# BPP relaxation of a dipolar-coupled spin pair

## Model and result

Two like spins 1/2 with gyromagnetic ratio $\gamma$ sit at a fixed distance $r$ in a field $B_0$ along $z$. Spins are in units of $\hbar$, Hamiltonians in units of angular frequency. With $\mathbf S=\mathbf I_1+\mathbf I_2$, $\omega=\gamma B_0$ and the unit vector $\mathbf n$ along the pair axis,

$$H=-\omega S_z+V,\qquad V=b\,[\mathbf I_1\cdot\mathbf I_2-3(\mathbf I_1\cdot\mathbf n)(\mathbf I_2\cdot\mathbf n)],\qquad b=\frac{\mu_0\gamma^2\hbar}{4\pi r^3}.$$

The identities $\mathbf S^2=\tfrac32+2\,\mathbf I_1\cdot\mathbf I_2$ and $(\mathbf S\cdot\mathbf n)^2=\tfrac12+2(\mathbf I_1\cdot\mathbf n)(\mathbf I_2\cdot\mathbf n)$ give

$$V=-\tfrac32 b\left[(\mathbf S\cdot\mathbf n)^2-\tfrac13\mathbf S^2\right].\tag{1}$$

$H$ commutes with $\mathbf S^2$, and the singlet carries no magnetisation. The problem is therefore that of a spin 1, with $\mathbf S^2=2$ and a $3\times3$ density matrix $\rho$.

The axis $\mathbf n(t)$ performs classical isotropic rotational diffusion with coefficient $D$, starting from the uniform distribution. The generator is $D\nabla^2$, with $\nabla^2$ the Laplacian on the unit sphere, so a harmonic of rank $l$ decays at the rate $l(l+1)D$. The reorientation time $\tau_c$, written $\tau$ below, is that of rank 2:

$$\tau=\frac1{6D},\qquad J(\Omega)=\frac{\tau}{1+\Omega^2\tau^2}.$$

An overbar denotes an average over the motion. A prescribed classical motion contains no temperature. We take as a premise that, for $\hbar\omega\ll k_BT$, the equations of motion hold for the deviation from thermal equilibrium; $\rho$ and $\langle\mathbf S\rangle$ denote such deviations.

Define $T_1$ and $T_2$ as the decay times of $\langle S_z\rangle$ and $\langle S_+\rangle$, where $S_\pm=S_x\pm iS_y$. For $b\tau\ll1$ both routes below give the Bloembergen–Purcell–Pound (BPP) rates

$$\frac1{T_1}=\frac3{10}b^2\,[J(\omega)+4J(2\omega)],\tag{2}$$

$$\frac1{T_2}=\frac3{20}b^2\,[3J(0)+5J(\omega)+2J(2\omega)].\tag{3}$$

## Route A: Born–Markov master equation

**Tensor operators.** In the basis $|+\rangle,|0\rangle,|-\rangle$ of $S_z$, $S_+=\sqrt2\,(|+\rangle\langle0|+|0\rangle\langle-|)$. Define

$$A_0=\frac{3S_z^2-2}{\sqrt6}=\frac{\mathrm{diag}(1,-2,1)}{\sqrt6},$$

$$A_1=-\tfrac12\{S_z,S_+\}=\frac{|0\rangle\langle-|\;-\;|+\rangle\langle0|}{\sqrt2},\qquad A_2=\tfrac12S_+^2=|+\rangle\langle-|,$$

and $A_{-m}=(-1)^mA_m^\dagger$. They obey

$$[S_z,A_m]=mA_m,\qquad [A_1,A_1^\dagger]=\tfrac12S_z,\qquad [A_2,A_2^\dagger]=S_z.\tag{4}$$

Let $C_m=\sqrt{4\pi/5}\;Y_{2m}(\mathbf n)$, with Condon–Shortley phases. Expanding the square in (1) gives $V=-\sqrt{3/2}\;b\sum_mC_m^*A_m$. In the interaction picture of $-\omega S_z$,

$$\tilde V(t)=-\sqrt{\tfrac32}\;b\sum_{m=-2}^{2}C_m^*(t)\,A_m\,e^{-im\omega t}.$$

Orthogonality of the harmonics and their decay under diffusion give

$$\overline{C_m}=0,\qquad\overline{C_m^*(t)\,C_{m'}(t-s)}=\tfrac15\,\delta_{mm'}\,e^{-|s|/\tau}.\tag{5}$$

**Master equation.** Integrate the von Neumann equation once and reinsert it:

$$\dot{\tilde\rho}(t)=-i[\tilde V(t),\rho(0)]-\int_0^tds\,[\tilde V(t),[\tilde V(t-s),\tilde\rho(t-s)]].$$

Average over the motion, with $\rho(0)$ independent of $\mathbf n$. The first term vanishes. In the second, make two approximations:

- Born: factorise the average into that of $\tilde V\tilde V$ and $\sigma=\overline{\tilde\rho}$.
- Markov: replace $\sigma(t-s)$ by $\sigma(t)$ and extend the integral to infinity, for $t\gg\tau$.

Write the inner $\tilde V$ as its own adjoint and use (5). The factor $\delta_{mm'}$ removes all dependence on $t$ from the coefficients:

$$\dot\sigma=-\frac3{10}b^2\sum_mg(m\omega)\,[A_m,[A_m^\dagger,\sigma]],$$

$$g(\Omega)=\int_0^\infty e^{-s/\tau-i\Omega s}\,ds=J(\Omega)\,(1-i\Omega\tau).$$

Pair $m=k$ with $m=-k$. The imaginary part of $g$ is odd, so it multiplies

$$[A_k,[A_k^\dagger,\sigma]]-[A_k^\dagger,[A_k,\sigma]]=[[A_k,A_k^\dagger],\sigma],$$

which by (4) is a commutator with $S_z$. The real part is even. Hence

$$\dot\sigma=i\delta\,[S_z,\sigma]-\frac3{10}b^2\sum_{k=0}^2J(k\omega)\,\mathcal L_k\sigma,\tag{6}$$

$$\delta=\frac3{20}b^2\,\omega\tau\,[J(\omega)+4J(2\omega)].\tag{7}$$

The first term shifts the precession frequency to $\omega+\delta$. In the second, $\mathcal L_0X=[A_0,[A_0,X]]$ and, for $k=1,2$,

$$\mathcal L_kX=[A_k,[A_k^\dagger,X]]+[A_k^\dagger,[A_k,X]]=\{N_k,X\}-2A_kXA_k^\dagger-2A_k^\dagger XA_k,$$

with $N_k=\{A_k,A_k^\dagger\}$. So (6) has Lindblad form, with jump operators $A_m$ and rates $\tfrac35b^2J(m\omega)$.

Cyclicity of the trace gives $\mathrm{Tr}(X\mathcal L_k\sigma)=\mathrm{Tr}(\sigma\mathcal L_kX)$. An eigenoperator of all three $\mathcal L_k$ and of $[S_z,\cdot\,]$ thus has an expectation value that decays as a single exponential.

**Longitudinal decay.** $A_0$ commutes with $S_z$. For $k=1,2$, (4) gives $\mathcal L_kS_z=2k[A_k,A_k^\dagger]$. Therefore

$$\mathcal L_0S_z=0,\qquad\mathcal L_1S_z=S_z,\qquad\mathcal L_2S_z=4S_z.$$

Inserting the eigenvalues $0,1,4$ in (6) gives (2).

**Transverse decay.** Take the three terms in turn.

- $k=0$: $S_+$ connects states whose $A_0$ eigenvalues differ by $\pm3/\sqrt6$. So $\mathcal L_0S_+=\tfrac32S_+$.
- $k=1$: $N_1=\mathrm{diag}(\tfrac12,1,\tfrac12)$ gives $\{N_1,S_+\}=\tfrac32S_+$. The remaining terms exchange the two coherences in $S_+$, with $A_1S_+A_1^\dagger+A_1^\dagger S_+A_1=-\tfrac12S_+$. So $\mathcal L_1S_+=\tfrac52S_+$.
- $k=2$: $N_2=\mathrm{diag}(1,0,1)$ gives $\{N_2,S_+\}=S_+$, and the remaining terms vanish. So $\mathcal L_2S_+=S_+$.

Then $1/T_2=\tfrac3{10}b^2[\tfrac32J(0)+\tfrac52J(\omega)+J(2\omega)]$, which is (3).

## Route B: slow modes of the stochastic Liouville equation

**Orientation as a variable.** Let $\rho(\mathbf n,t)$ be the laboratory-frame density matrix averaged over those trajectories that reach $\mathbf n$ at time $t$. The axis is a Markov process with a uniform distribution. In a time $dt$ the spin evolves under $H(\mathbf n)$ and the axis diffuses, so

$$\partial_t\rho=-i[H(\mathbf n),\rho]+D\nabla^2\rho.\tag{8}$$

This equation is linear with time-independent coefficients. The relaxation rates follow from its eigenvalues.

**Cartesian form.** Use the spin-1 basis in which $(S_k)_{ij}=-i\epsilon_{kij}$. Write $[\mathbf v]_\times$ for the matrix of the map $\mathbf w\mapsto\mathbf v\times\mathbf w$. Then $\mathbf v\cdot\mathbf S=i[\mathbf v]_\times$ and $(\mathbf n\cdot\mathbf S)^2=1-\mathbf n\mathbf n^T$, so that

$$H=-i\omega K+\tfrac32b\left(\mathbf n\mathbf n^T-\tfrac13\right),\qquad K=[\hat{\mathbf z}]_\times.$$

A multiple of the unit matrix in $\rho$ commutes with $H$ and is dropped. The rest splits into an antisymmetric and a symmetric part,

$$\rho=\tfrac12\,\mathbf M\cdot\mathbf S+q.$$

Here $\mathbf M=\langle\mathbf S\rangle$, because $\mathrm{Tr}\,S_iS_j=2\delta_{ij}$, and $q$ is a real symmetric traceless alignment tensor. Insert this in (8) and separate the two parts, using $[\mathbf v\times\mathbf w]_\times=\mathbf w\mathbf v^T-\mathbf v\mathbf w^T$:

$$\partial_t\mathbf M=-\omega K\mathbf M+3b\;\mathbf n\times(q\mathbf n)+D\nabla^2\mathbf M,\tag{9}$$

$$\partial_tq=-\omega[K,q]+\tfrac34b\left[\mathbf n(\mathbf n\times\mathbf M)^T+(\mathbf n\times\mathbf M)\mathbf n^T\right]+D\nabla^2q.\tag{10}$$

Magnetisation creates alignment, and alignment exerts a torque on the magnetisation.

**Zeroth order.** Seek modes proportional to $e^{\lambda t}$ and expand in $b$. Dot products carry no complex conjugation. The vectors $\mathbf e_0=\hat{\mathbf z}$ and $\mathbf e_{\pm1}=(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$ obey $K\mathbf e_\mu=-i\mu\mathbf e_\mu$. The tensors

$$E_0=\frac{3\mathbf e_0\mathbf e_0^T-1}{\sqrt6},\qquad E_{\pm1}=\frac{\mathbf e_{\pm1}\mathbf e_0^T+\mathbf e_0\mathbf e_{\pm1}^T}{\sqrt2},\qquad E_{\pm2}=\mathbf e_{\pm1}\mathbf e_{\pm1}^T$$

obey $[K,E_m]=-imE_m$ and $\mathrm{Tr}(E_m^\dagger E_{m'})=\delta_{mm'}$.

At $b=0$ the uniform field $\mathbf M=\mathbf e_\mu$, $q=0$ is a mode with $\lambda=i\mu\omega$. Three facts allow this mode to be perturbed by itself:

- The coupling is even in $\mathbf n$, so the non-uniform modes that it reaches have $l\ge2$ and decay at a rate of at least $1/\tau$.
- The equations are invariant under joint rotation of spin and axis about $z$, so different $\mu$ do not mix.
- The uniform tensor $q=E_\mu$ has the same unperturbed eigenvalue. But $V$ has zero mean on the sphere, and two powers of $b$ lead from $\mathbf M$ back to $\mathbf M$, so the two do not mix through order $b^2$.

**First order.** Put $q=\sum_mq_m(\mathbf n)E_m$ and define

$$a_{\mu m}(\mathbf n)=\mathbf e_\mu^*\cdot(\mathbf n\times E_m\mathbf n).$$

For $\mathbf M=\mathbf e_\mu$, the source in (10) has the $E_m$ component $\tfrac32b\,(\mathbf n\times\mathbf e_\mu)\cdot E_m^*\mathbf n=-\tfrac32b\,a_{\mu m}^*$. This is a quadratic form in $\mathbf n$ with zero mean, hence a harmonic of rank 2, on which $D\nabla^2=-1/\tau$. Therefore

$$q_m=-\frac32\,\frac{b\tau\,a_{\mu m}^*}{1+i(\mu-m)\omega\tau}.$$

**Second order.** Project (9) on $\mathbf e_\mu^*$ and average over the sphere, which removes the diffusion term. This gives $\lambda_\mu-i\mu\omega=3b\sum_m\overline{a_{\mu m}q_m}$, or

$$\lambda_\mu=i\mu\omega-\frac92b^2\sum_m\frac{w_{\mu m}\,\tau}{1+i(\mu-m)\omega\tau},\qquad w_{\mu m}=\overline{|a_{\mu m}|^2}.\tag{11}$$

**Weights.** Let $\zeta=n_x+in_y$. The triple products needed are

$$\mathbf e_0\cdot(\mathbf n\times\mathbf e_1)=\frac{i\zeta}{\sqrt2},\qquad\mathbf e_{-1}\cdot(\mathbf n\times\mathbf e_0)=\frac{i\zeta^*}{\sqrt2},\qquad\mathbf e_{-1}\cdot(\mathbf n\times\mathbf e_1)=-in_z.$$

From $\overline{n_z^2}=\tfrac13$ and $\overline{n_z^4}=\tfrac15$ follow $\overline{n_z^2|\zeta|^2}=\tfrac2{15}$, $\overline{|\zeta|^4}=\tfrac8{15}$ and $\overline{(3n_z^2-1)^2}=\tfrac45$. Hence:

| $m$ | $a_{0m}$ | $w_{0m}$ | $a_{1m}$ | $w_{1m}$ |
|---|---|---|---|---|
| $2$ | $i\zeta^2/2$ | $2/15$ | $-in_z\zeta/\sqrt2$ | $1/15$ |
| $1$ | $in_z\zeta/2$ | $1/30$ | $-i(3n_z^2-1)/\sqrt8$ | $1/10$ |
| $0$ | $0$ | $0$ | $i\sqrt3\,n_z\zeta^*/2$ | $1/10$ |
| $-1$ | $-in_z\zeta^*/2$ | $1/30$ | $i\zeta^{*2}/\sqrt8$ | $1/15$ |
| $-2$ | $-i\zeta^{*2}/2$ | $2/15$ | $0$ | $0$ |

The real part of each term in the sum in (11) is $w_{\mu m}J((\mu-m)\omega)$. So

$$\frac1{T_1}=-\lambda_0=\frac92b^2\left[\tfrac1{15}J(\omega)+\tfrac4{15}J(2\omega)\right],$$

$$\frac1{T_2}=-\mathrm{Re}\,\lambda_1=\frac92b^2\left[\tfrac1{10}J(0)+\left(\tfrac1{15}+\tfrac1{10}\right)J(\omega)+\tfrac1{15}J(2\omega)\right].$$

These are (2) and (3). The imaginary part,

$$\mathrm{Im}\,\lambda_1=\omega+\frac92b^2\,\omega\tau\left[\left(\tfrac1{10}-\tfrac1{15}\right)J(\omega)+\tfrac2{15}J(2\omega)\right]=\omega+\delta,$$

reproduces the shift (7).

## Limits and the $T_1$ minimum

For $\omega\tau\ll1$, both rates tend to $\tfrac32b^2\tau$. For $\omega\tau\gg1$, still with $b\tau\ll1$, $1/T_1\to3b^2/(5\omega^2\tau)$ and $1/T_2\to\tfrac9{20}b^2\tau$.

At fixed field, put $x=\omega\tau$:

$$\frac1{T_1}=\frac{3b^2}{10\,\omega}\left[\frac x{1+x^2}+\frac{4x}{1+4x^2}\right].$$

The derivative with respect to $x$ vanishes where $32x^6+20x^4+x^2-5=0$. This polynomial increases for $x>0$, so it has one positive root. $T_1$ is minimal at $\omega\tau$ = 0.616, where $1/T_1$ = 0.428 $b^2/\omega$.

**Example.** As a model for a proton pair in the plastic phase of cyclohexane, take one isolated pair whose centre stays on a lattice site while its axis diffuses. Assume $r$ = 0.18 nm and $\gamma$ = 2.7 × 10⁸ s⁻¹ T⁻¹. At $B_0$ = 1 T, $b$ = 1.32 × 10⁵ s⁻¹ and $\omega$ = 2.70 × 10⁸ s⁻¹. The table lists three assumed values of $\tau$ and the minimum. The times are the model's, not the material's.

| $\tau$ (ns) | $\omega\tau$ | $T_1$ (ms) | $T_2$ (ms) |
|---|---|---|---|
| 0.01 | 0.00270 | 3840 | 3840 |
| 0.5 | 0.135 | 81.4 | 78.5 |
| 2.28 (minimum) | 0.616 | 36.3 | 22.7 |
| 100 | 27 | 700 | 1.28 |

The largest $b\tau$ in the table is 0.013, so every row meets the premise $b\tau\ll1$.

How do the two relaxation times change as the reorientation slows? The plot shows $T_1$ and $T_2$ from (2) and (3) against $\tau$ for the model pair, with $r$ = 0.18 nm and $B_0$ = 1 T held fixed. For $\omega\tau\ll1$ they coincide and fall as $1/\tau$; $T_1$ then passes through its minimum of 36.3 ms at $\tau$ = 2.28 ns and rises in proportion to $\tau$ for $\omega\tau\gg1$, while $T_2$ keeps falling because of the $J(0)$ term in (3).

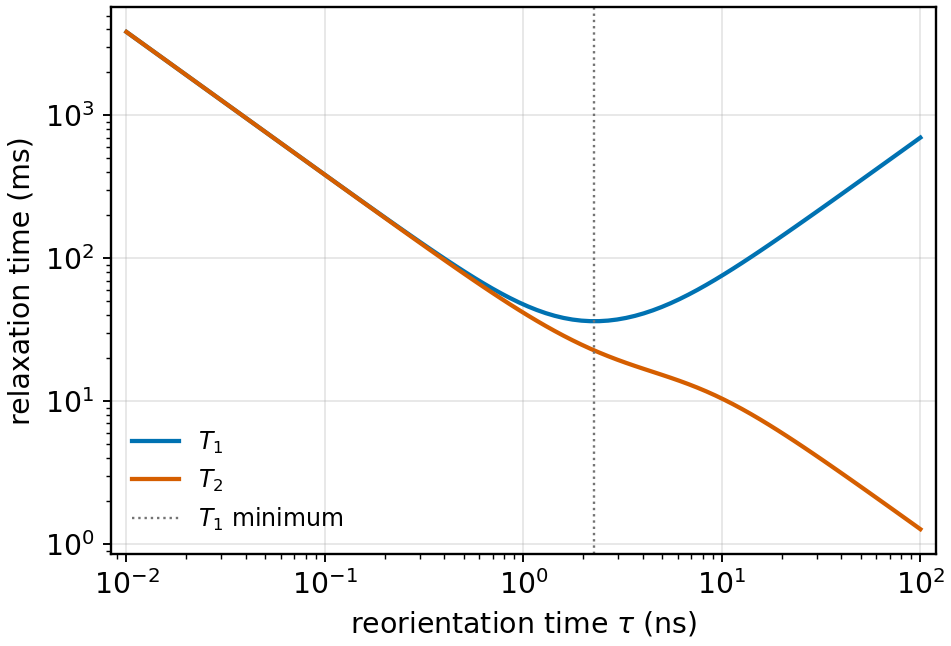

## What each route assumes

**Both routes.** The pair is isolated and rigid, and its spins have equal Larmor frequencies. The motion is classical, stationary, isotropic and unaffected by the spins. The initial spin state is independent of $\mathbf n$. Thermal equilibrium enters through the premise on deviations, with $\hbar\omega\ll k_BT$.

Neither route drops an oscillating term, so neither restricts $\omega\tau$. In A, isotropy removes such terms through (5). In B, axial symmetry separates the modes.

**Route A.** The motion enters through the correlation function (5); the axis need not be a Markov process. The price is the Born factorisation and the Markov replacement, which takes $\sigma$ to be constant over a time $\tau$. Since $J\le\tau$, the rates (2) and (3) are at most $\tfrac32b^2\tau$, so $b\tau\ll1$ gives $T_1,T_2\gg\tau$, consistent with that replacement. The outcome is an equation for the whole spin density matrix at $t\gg\tau$.

**Route B.** The axis must be a Markov process with a known generator. No average is factorised: spin–axis correlations are kept in $q(\mathbf n)$. The approximation is to stop the expansion of the eigenvalue at order $b^2$. The outcome is the slow modes, which remain after the non-uniform ones have decayed.

At $\omega=0$, route B also gives the next order. For a fixed vector $\mathbf e$ let $\mathbf u=\mathbf n\times\mathbf e$ and $\mathbf p=\mathbf n(\mathbf n\cdot\mathbf e)-\mathbf e/3$, and put

$$\mathbf M=\alpha\,\mathbf e+\beta\,\mathbf p,\qquad q=\eta\,(\mathbf n\mathbf u^T+\mathbf u\mathbf n^T).$$

Both $\mathbf p$ and $q$ are of rank 2 in $\mathbf n$. With $\mathbf n\times\mathbf u=\mathbf p-\tfrac23\mathbf e$ and $\mathbf n\times\mathbf p=-\tfrac13\mathbf u$, (9) and (10) close:

$$\dot\alpha=-2b\eta,\qquad\dot\beta=3b\eta-\frac\beta\tau,\qquad\dot\eta=\tfrac34b\left(\alpha-\tfrac13\beta\right)-\frac\eta\tau.$$

The eigenvalues $y=\lambda\tau$ solve $y(1+y)^2+\tfrac94b^2\tau^2y+\tfrac32b^2\tau^2=0$. The slow root is

$$-\lambda=\tfrac32b^2\tau\left[1+\tfrac34b^2\tau^2+O(b^4\tau^4)\right].$$

At zero field, the leading relative correction to the BPP rate is therefore $\tfrac34(b\tau)^2$.